Question

Residual field in a periodic SrTiO₃/SiO₂ cell with two unequal interfaces: is it the same in both oxides?

I am setting up a model of a periodic stack with one SrTiO₃ layer (A) and one SiO₂ layer (B) per cell and no vacuum. Layer A is 8 lattice constants thick and layer B is 2 nm thick. I take both interfaces to be nonpolar, in the sense that neither carries a net charge, but I give them different dipole layers. My assumed values are a rise of the electrostatic potential by 0.5 V on going from A to B at one interface, and a rise by 0.1 V on going from A to B at the other.

The potential has to repeat from cell to cell, so the difference between the two steps has to be dropped inside the layers. Can I divide that difference by the cell length to get the residual field? And if I subtract the potential in the middle of A from the potential in the middle of B, which of the two steps do I get?

Answer

Dividing by the cell length gives the wrong field when the permittivities differ. With uncharged interfaces it is the electric displacement that is the same in both oxides, so the fields stand in the inverse ratio of the permittivities. The mid-layer difference gives you neither step: it gives their mean.

1. Model and conventions

Let z be the stacking direction. Layer A fills 0 < z < L_A and layer B fills L_A < z < L, where L = L_A + L_B. Interface 1 lies at z = L_A, with A on its left. Interface 2 lies at z = L, which is equivalent to z = 0, with B on its left. The potential φ(z) is the electrostatic potential averaged over the atomic scale, and E = −dφ/dz is the field along +z. Units are SI, e is the positive elementary charge, and the potential energy of an electron is −eφ.

The premises are these.

(a) Each layer is a uniform linear dielectric with no polarisation at zero field. With relative permittivity ε and polarisation P, the displacement along z is

D = ε₀E + P = ε₀εE. (1)

(b) The cell is charge-free. Calling any charge that is not contained in P free charge, there is none inside the layers and no net amount at either interface. Gauss's law then makes the field constant within each layer, with values E_A and E_B.

(c) Each interface carries a dipole layer of vanishing thickness at a fixed plane. Its potential step does not depend on the field and is counted from A to B at both interfaces:

Δᵢ = φ(B side of interface i) − φ(A side of interface i), i = 1, 2. (2)

(d) The potential is periodic, φ(z + L) = φ(z).

Write δ = Δ₁ − Δ₂ for the mismatch of the steps. Your assumed values are Δ₁ = 0.5 V and Δ₂ = 0.1 V, so δ = 0.40 V.

For SrTiO₃ I use the compiled room-temperature values a = 3.905 Å for the lattice constant (Zhang 2017) and ε_A = 310 for the static dielectric constant (Hong 2013), with a cube axis along z. This gives L_A = 3.124 nm and L = 5.124 nm. The SiO₂ layer is represented by a model dielectric with an assumed static permittivity ε_B = 4. The fields, charges and voltages below rest on these assumed parameters and are results for the model cell.

2. The attempt with equal fields (WRONG)

The following argument is wrong, and so is its result.

Walk once through the cell in the +z direction. The potential changes by −E_A L_A across A, by +Δ₁ at interface 1 and by −E_B L_B across B. Interface 2 is crossed from B to A, so it contributes −Δ₂. By periodicity the four changes add to zero:

E_A L_A + E_B L_B = Δ₁ − Δ₂. (W1)

"The interfaces carry no charge, so by Gauss's law the field is continuous across them." On this reasoning both layers have a common field E_w:

E_A = E_B = E_w. (W2)

Putting (W2) into (W1) gives

E_w = (Δ₁ − Δ₂)/L. (W3, wrong)

In your cell the attempt gives 78.1 mV/nm in both oxides. It assigns a drop of 244 mV to the SrTiO₃ layer and 156 mV to the SiO₂ layer, in proportion to their thicknesses.

3. The symptom

The wrong result closes the potential loop, vanishes for equal steps and changes sign when the steps are exchanged. None of these three checks exposes it.

The warning sign is that (W3) contains no permittivity. Let ε_A grow at fixed geometry and fixed steps. The attempt keeps the field in A unchanged, so the polarisation P_A = ε₀(ε_A − 1)E_w grows without bound, while nothing changes in B. The polarisation charge on the faces of A then grows without bound too, and the field can stay the same on both sides of an interface only if some other charge cancels it.

To find that charge, put the proposed fields back into Gauss's law. A pillbox around an interface gives its net free charge per area as the displacement on the right minus the displacement on the left:

σ₁ = D_B − D_A, σ₂ = D_A − D_B. (3)

With (1) and (W2) this becomes

σ₁ = −σ₂ = ε₀(ε_B − ε_A)E_w. (4)

In your cell the attempt has D_A = 0.214 C/m² and D_B = 0.00276 C/m². It therefore needs σ₁ = −0.212 C/m² at interface 1. That is an excess of 1.32 × 10¹⁴ electrons per cm², or 0.201 electrons per interface area a², with an equal positive charge at interface 2.

Premise (b) says σ₁ = σ₂ = 0, so the attempt contradicts the problem it set out to solve. The two spurious charges cancel each other, which means that the neutrality of the whole cell does not reveal them. The test has to be applied to each interface separately.

4. The faulty line

Line (W1) is correct: it uses the definition of the steps and the periodicity of φ. The faulty line is (W2).

Gauss's law written for E counts all charge, including the polarisation charge. At interface 1 the polarisation charge per area is P_A − P_B, so

ε₀(E_B − E_A) = σ₁ + P_A − P_B. (5)

An interface that is uncharged in the sense of premise (b) has σ₁ = 0. The attempt set the whole right-hand side to zero and so dropped P_A − P_B as well. Keeping that term and rearranging gives ε₀E_A + P_A = ε₀E_B + P_B, or

ε_A E_A = ε_B E_B. (6)

This condition replaces (W2). A common field satisfies it if and only if (ε_A − ε_B)E_w = 0, that is, if the permittivities are equal or the steps are equal.

The dipole layer adds no term to (6). To see this, resolve the layer at interface 1 into a sheet of charge −q per area followed, a distance w further along z, by a sheet +q, with relative permittivity εᵢ between them. If the displacement is D on the left, it is D − q between the sheets and D again on the right. The potential changes across the pair by

−(D − q)w/(ε₀εᵢ).

Let w go to zero with qw/(ε₀εᵢ) held equal to Δ₁. The term in D vanishes, and what remains is a step Δ₁ in the potential with no step in the displacement, as premise (c) and equation (6) require.

5. The mended derivation

Keep the loop condition and use the common displacement D of the two layers:

E_A L_A + E_B L_B = Δ₁ − Δ₂, (7)

E_A = D/(ε₀ε_A), E_B = D/(ε₀ε_B). (8)

Substituting (8) into (7) gives

D = ε₀(Δ₁ − Δ₂)/(L_A/ε_A + L_B/ε_B). (9)

Dividing by ε₀ε_A and by ε₀ε_B gives the two residual fields:

E_A = (Δ₁ − Δ₂)/(L_A + L_B ε_A/ε_B), (10)

E_B = (Δ₁ − Δ₂)/(L_B + L_A ε_B/ε_A). (11)

Both fields have the sign of Δ₁ − Δ₂. For Δ₁ > Δ₂ they point along +z, so that the field in A points toward the interface with the larger A-to-B step, and the field in B points away from it. They vanish if and only if the steps are equal.

The drops across the layers, V_A = E_A L_A and V_B = E_B L_B, add up to δ and stand in the ratio

V_A/V_B = (L_A/ε_A)/(L_B/ε_B). (12)

The mismatch is thus shared in proportion to thickness divided by permittivity.

The symptom of section 3 is gone. Equation (3) gives σ₁ = σ₂ = 0 by construction. As ε_A grows without bound, E_A tends to zero, E_B tends to δ/L_B, and D tends to the finite value ε₀ε_B δ/L_B. For ε_A = ε_B, both (10) and (11) reduce to δ/L.

One can also identify the problem that the attempt did solve. Allow free charges σ₁ and −σ₁ on the interfaces, so that (3) gives ε_B E_B = ε_A E_A + σ₁/ε₀. Together with (7) this yields

E_A = [δ − σ₁L_B/(ε₀ε_B)]/(L_A + L_B ε_A/ε_B). (13)

With σ₁ taken from (4), the numerator becomes E_w times the denominator, and E_A = E_w. So (W3) is the field of a cell whose interfaces have been charged by the amount (4).

An energy argument selects (10) and (11) as well. The energy per area stored in the interiors of the two layers is

U = ½ε₀(ε_A E_A² L_A + ε_B E_B² L_B).

Start from any pair of fields that obeys (7). Every other such pair has the form E_A + v/L_A and E_B − v/L_B, where v is a voltage moved from B to A. Expanding the squares gives

U(v) = U(0) + ε₀(ε_A E_A − ε_B E_B)v + ½ε₀(ε_A/L_A + ε_B/L_B)v². (14)

The coefficient of v² is positive, and the linear term vanishes when (6) holds. Among all pairs of fields that close the loop, the pair with equal displacements therefore has the least energy.

6. What the raw line-up measures

Choose φ = 0 on the A side of interface 2, at z = 0. The potential in the cell is then

φ(z) = −E_A z in A,

φ(z) = −E_A L_A + Δ₁ − E_B(z − L_A) in B. (15)

Define the raw line-up Δ_raw as the potential in the middle of B minus the potential in the middle of A. Since φ is linear in each layer, this is also the difference of the two layer averages. From (15) and then (7),

Δ_raw = Δ₁ − ½(E_A L_A + E_B L_B) = ½(Δ₁ + Δ₂). (16)

It differs from Δ₁ by −δ/2 and from Δ₂ by +δ/2, so it equals either step if and only if the two steps are equal. In your cell Δ_raw = 300 mV, which is 200 mV below one step and the same amount above the other.

Equation (16) uses the loop condition but not the way the mismatch is shared between the layers. The wrong attempt therefore predicts the same Δ_raw, and agreement on this number is no evidence for equal fields.

Thicker layers do not remove the distortion. Multiplying both thicknesses by a factor λ divides the fields (10) and (11) by λ and leaves V_A, V_B and Δ_raw unchanged. The potential looks flatter in the larger cell while the line-up remains off by δ/2.

The raw line-up also depends on where you read the potential. If the reading points are moved from the layer centres by x_A and x_B along +z, each staying inside its layer, (15) gives

φ(point in B) − φ(point in A) = ½(Δ₁ + Δ₂) + E_A x_A − E_B x_B. (17)

For a shift of 0.2 nm, the reading rises by 0.506 mV if the point in A is moved, and falls by 39.2 mV if the point in B is moved.

To recover the individual steps from a potential profile, fit a separate straight line in each layer and extrapolate both lines to each interface plane. With the two fields taken from the two slopes, this amounts to

Δ₁ = Δ_raw + ½(E_A L_A + E_B L_B),

Δ₂ = Δ_raw − ½(E_A L_A + E_B L_B). (18)

No permittivity is needed for (18). The permittivities supply a check that does not involve the steps: under premises (a) and (b), the nonzero slopes must satisfy E_B/E_A = ε_A/ε_B.

Because the two lines have different slopes, the plane at which their gap is read has to be stated. Reading it at z = L_A + s instead of at z = L_A gives Δ₁ + (E_A − E_B)s. For s = 0.2 nm the step read off is lower by 38.7 mV.

7. The size of the error

Let κ = ε_A/ε_B, and let f_A = L_A/L and f_B = L_B/L be the thickness fractions. Dividing (W3) by (10) and by (11) gives

E_w/E_A = f_A + κf_B = 1 + f_B(κ − 1),

E_w/E_B = f_B + f_A/κ = 1 − f_A(1 − 1/κ). (19)

For κ > 1 the attempt overestimates the magnitude of the field in A and underestimates it in B. The ratios contain neither the steps nor the overall length of the cell, so enlarging the cell at fixed proportions does not reduce the relative error.

Your cell has κ = 77.5, f_A = 0.610 and f_B = 0.390. The two calculations compare as follows.

Field in the SrTiO₃ layer: wrong 78.1 mV/nm, correct 2.53 mV/nm.

Field in the SiO₂ layer: wrong 78.1 mV/nm, correct 196 mV/nm.

Drop across the SrTiO₃ layer: wrong 244 mV, correct 7.90 mV.

Drop across the SiO₂ layer: wrong 156 mV, correct 392 mV.

Displacement: wrong 0.214 C/m² in A and 0.00276 C/m² in B, correct 0.00694 C/m² in both.

The attempt makes the field in SrTiO₃ too large by a factor of 30.9 and the field in SiO₂ too small by a factor of 2.51. It puts the larger part of the mismatch in the SrTiO₃ layer, whereas the correct solution puts 98.0 % of it in the SiO₂ layer.

With both profiles set to zero at z = 0, the wrong potential falls below the correct one linearly across A and returns to it linearly across B. The largest gap lies at interface 1 and equals (E_w − E_A)L_A = 236 mV.

Equation (15) gives the two profiles plotted here across one cell, once with the fields (10) and (11) and once with the common field E_w, for ε_A = 310, ε_B = 4 and the assumed steps. Both jump by Δ₁ = 500 mV at interface 1, where z/L = 0.610, and both end at Δ₂ = 100 mV, so that crossing interface 2 returns them to zero. The correct potential is nearly flat in SrTiO₃, on the left, and drops by 392 mV across SiO₂, on the right, whereas the wrong one has the same slope in both layers.

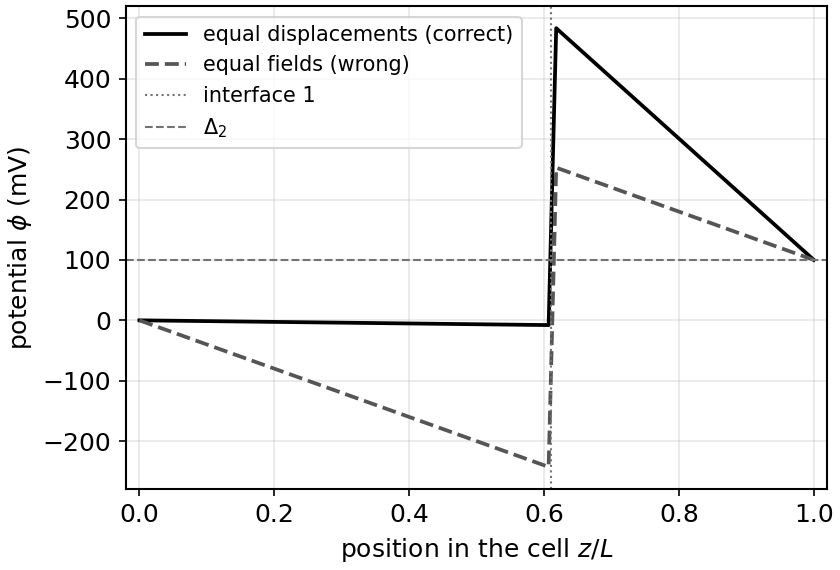

The stored energy is U_w = ½ε₀(ε_A L_A + ε_B L_B)δ²/L² for the attempt and U = ½ε₀δ²/(L_A/ε_A + L_B/ε_B) for the correct fields. Their ratio is

U_w/U = 1 + f_A f_B(κ − 1)²/κ, (20)

which is 19.0 in your cell.

The slip also spoils the extraction of the steps. Suppose that you have the correct profile, read the slope in one layer, and use that field E for the whole cell. In place of (18) you would obtain Δ_raw ± EL/2, with the upper sign for interface 1. The error in Δ₁ is then

½(EL − δ) = ½δ(E/E_w − 1), (21)

and the error in Δ₂ is its negative.

Using the slope in SrTiO₃ gives steps of 306 mV and 294 mV, in place of 500 mV and 100 mV. The two interfaces then appear to differ by 13.0 mV, less than a tenth of their true difference. A nearly flat potential in the layer of high permittivity is thus no proof that the interfaces are equivalent.

Using the slope in SiO₂ gives 802 mV and −202 mV. The first step is too large by 302 mV, and the second has the wrong sign.

Finally, the permittivities in (10) and (11) have to describe the response that your model allows. The static values used so far let both ions and electrons respond to the field. If the ions are instead held at their positions in the unpolarised layers, the electrons alone respond and the high-frequency permittivities apply. For that case take the compiled value ε_A = 5.2 for SrTiO₃ (Pishtshev 2010, temperature not stated) and an assumed ε_B = 2 for the model SiO₂ layer, and keep the same thicknesses and assumed steps.

Then κ = 2.6, and the correct fields are E_A = 48.1 mV/nm and E_B = 125 mV/nm. The attempt still gives 78.1 mV/nm in both layers, now too large in A by a factor of 1.62 and too small in B by a factor of 1.60. Both errors are smaller than with the static permittivities. The raw line-up stays at 300 mV by (16), and the two-slope extrapolation (18) returns the steps 0.5 V and 0.1 V in both cases.